Dear Marta,

Your indium phosphide wires grow with HCl in the gas, which strips indium from their sidewalls. Here is a question that the sidewall-diffusion law can answer.

\paragraph{Question.} The HCl partial pressure $p$ is 1 Pa. It is changed to 0, to 2 Pa or to 5 Pa, with all else held fixed. In which direction, and by how much, does the elongation rate change for a wire of length 200 nm and for one of 2000 nm? How does the time needed to grow the longer wire change?

\paragraph{Premises.} The wire is a cylinder of fixed radius $R$, with height $z$ running from the base at $0$ to the tip at $L$. Phosphorus is in excess, so indium sets the growth. Indium arrives directly at the tip with net flux $J_t$ per cross-sectional area, and on the sidewall with flux $J_s$ per sidewall area. Sidewall adatoms, of areal density $n(z)$, diffuse with coefficient $D$ and are lost at the rate $\Gamma$ per adatom. The loss is desorption plus removal by HCl:
\begin{equation}
\Gamma(p)=\Gamma_0(1+\beta p),\qquad d(p)=\sqrt{\frac{D}{\Gamma(p)}}=\frac{d_0}{\sqrt{1+\beta p}} .
\label{eq:d}
\end{equation}
Here $d$ is the diffusion length and $d_0$ its value without HCl. In this model HCl takes adatoms but does not attack the crystal beneath them, and it leaves $J_t$, $J_s$ and $D$ unchanged. The adatom profile is taken as steady at each length.

\paragraph{The law.} The balance on the sidewall is
\begin{equation}
D\,\frac{d^2n}{dz^2}-\Gamma n+J_s=0,\qquad n'(0)=0,\qquad n(L)=0 .
\end{equation}
The first boundary condition says that no adatoms cross the base, the second that the tip is a perfect sink. The solution is
\begin{equation}
n(z)=\frac{J_s}{\Gamma}\left[1-\frac{\cosh(z/d)}{\cosh(L/d)}\right].
\end{equation}
The flux into the tip, per length of perimeter, is therefore $-Dn'(L)=J_s d\tanh(L/d)$. Multiply it by the perimeter $2\pi R$ and divide by the cross-section $\pi R^2$. With $V$ the crystal volume added per indium atom,
\begin{equation}
\frac{dL}{dt}=V\left[J_t+\frac{2J_s d}{R}\tanh\frac{L}{d}\right].
\label{eq:law}
\end{equation}

\paragraph{Reasoning first.} More HCl shortens $d$. What this does to the tip depends on $L/d$. For $L\ll d$ the sidewall term tends to $2J_sL/R$, which does not contain $d$: the adatoms reach the tip before they are lost, and HCl has little to take. For $L\gg d$ the term tends to $2J_sd/R$, which varies as $\Gamma^{-1/2}$.

Between these limits, write $S=(2J_sd/R)\tanh(L/d)$ and $x=L/d$. Differentiation at fixed $L$ gives
\begin{equation}
\frac{d\ln S}{d\ln\Gamma}=-\frac12\left[1-\frac{2x}{\sinh 2x}\right].
\label{eq:sens}
\end{equation}
Since $\sinh 2x>2x$ for $x>0$, the right-hand side lies between $-1/2$ and $0$. For small $x$ it tends to $-x^2/3$. Three predictions follow.

First, the sign: more HCl slows elongation at every length, and less HCl speeds it up.

Second, a bound on the size. Let the change multiply $\Gamma$ by $q$. Integrating Eq.~(\ref{eq:sens}) over $\ln\Gamma$ shows that $S$ is multiplied by a factor between $1$ and $q^{-1/2}$. The total rate obeys the same bound, because $J_t$ does not change.

Third, the longer wire responds more strongly. The bracket in Eq.~(\ref{eq:sens}) grows with $x$, and the share $S/(J_t+S)$ of the sidewall in the total rate grows with $L$. The relative response of the total rate is the product of this share and Eq.~(\ref{eq:sens}).

\paragraph{Numbers for a model wire.} I take $R=$ 25 nm as given. The other parameters are assumed: $d_0=$ 1000 nm, $\beta=$ 3 Pa$^{-1}$, $V=$ 0.05 nm$^3$, $J_t=$ 5 nm$^{-2}$\,s$^{-1}$ and $J_s=$ 0.5 nm$^{-2}$\,s$^{-1}$. The results below belong to this model.

Relative to 1 Pa, the three changes multiply the loss rate by $q=$ 0.250 (HCl off), 1.75 (2 Pa) and 4 (5 Pa). The bound then says, before any hyperbolic function is evaluated, that the rate rises by a factor of at most 2 in the first case. It keeps at least the fraction 0.756 in the second and 0.500 in the third.

\paragraph{Growth time.} For a wire that starts at $L=0$ and grows at constant $p$, integrate $dt=dL/(dL/dt)$ using Eq.~(\ref{eq:law}). With $r=2J_sd/(RJ_t)\neq1$ and $x=L/d$,
\begin{equation}
t(L)=\frac{d}{VJ_t}\,\frac{x-r\ln(\cosh x+r\sinh x)}{1-r^2}.
\label{eq:time}
\end{equation}
At each length the rate changes by a factor between $1$ and $q^{-1/2}$, so the time changes by a factor between $1$ and $q^{1/2}$. More HCl means a longer run.

\paragraph{Calculation.} Equations~(\ref{eq:d}), (\ref{eq:law}) and (\ref{eq:time}) give the following table. The two rate columns hold $dL/dt$ at the stated lengths, and the last column holds the time to grow from zero to 2000 nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ (Pa) & $d$ (nm) & rate at 200 nm (nm/s) & rate at 2000 nm (nm/s) & time (min)\\
\hline
0 & 1000 & 0.645 & 2.18 & 27.4\\
1 & 500 & 0.630 & 1.25 & 34.8\\
2 & 378 & 0.616 & 1.01 & 39.7\\
5 & 250 & 0.582 & 0.750 & 48.9\\
\hline
\end{tabular}
\end{center}

Measured against the row for 1 Pa, the answers are these.

\begin{itemize}
\item \emph{HCl off.} The short wire elongates faster by 2.3\%, the long one by 74.3\%. The growth time falls by 21.2\%.
\item \emph{HCl at 2 Pa.} The short wire slows by 2.1\%, the long one by 19.5\%. The growth time rises by 14.0\%.
\item \emph{HCl at 5 Pa.} The short wire slows by 7.6\%, the long one by 40.0\%. The growth time rises by 40.6\%.
\end{itemize}

All signs agree with the reasoning, all factors lie within the bounds, and the long wire responds more strongly in each case.

The last change also shows what limits the effect on the long wire. Its sidewall term alone drops to the fraction 0.500 of its former value, within one percent of the bound $q^{-1/2}$. The total rate keeps the larger fraction 0.600, because the direct tip flux is untouched by HCl in this model.

The growth time changes by a smaller factor than the final rate of the long wire. Each wire passes through its short stage first, and there HCl has less influence on the rate.

The plot below shows the elongation rate against length at the four HCl pressures, for the model wire of radius 25 nm with all other parameters as above. The curves start together at $L=0$, where only the direct tip flux counts, and fan out as the wire lengthens. The more HCl there is, the sooner the rate levels off and the lower it stays.

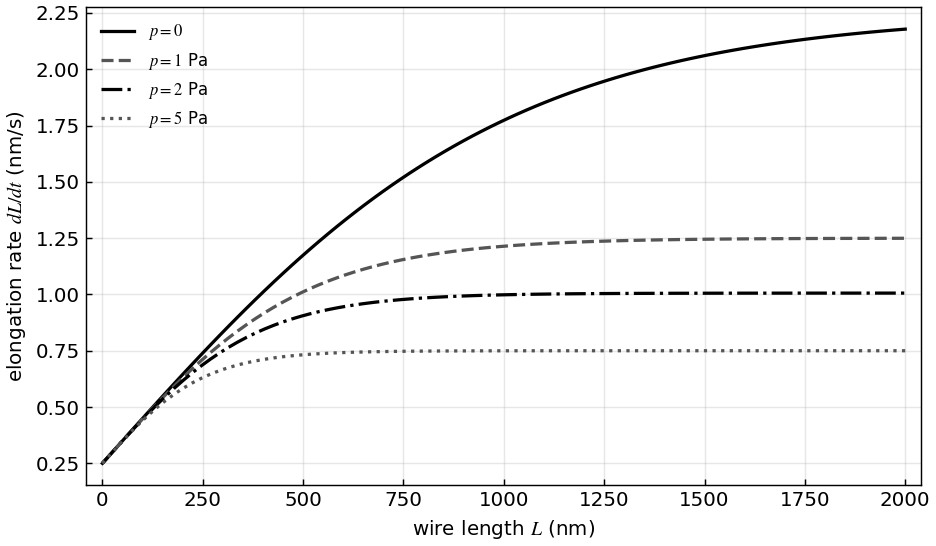

Yours,\\
Henrik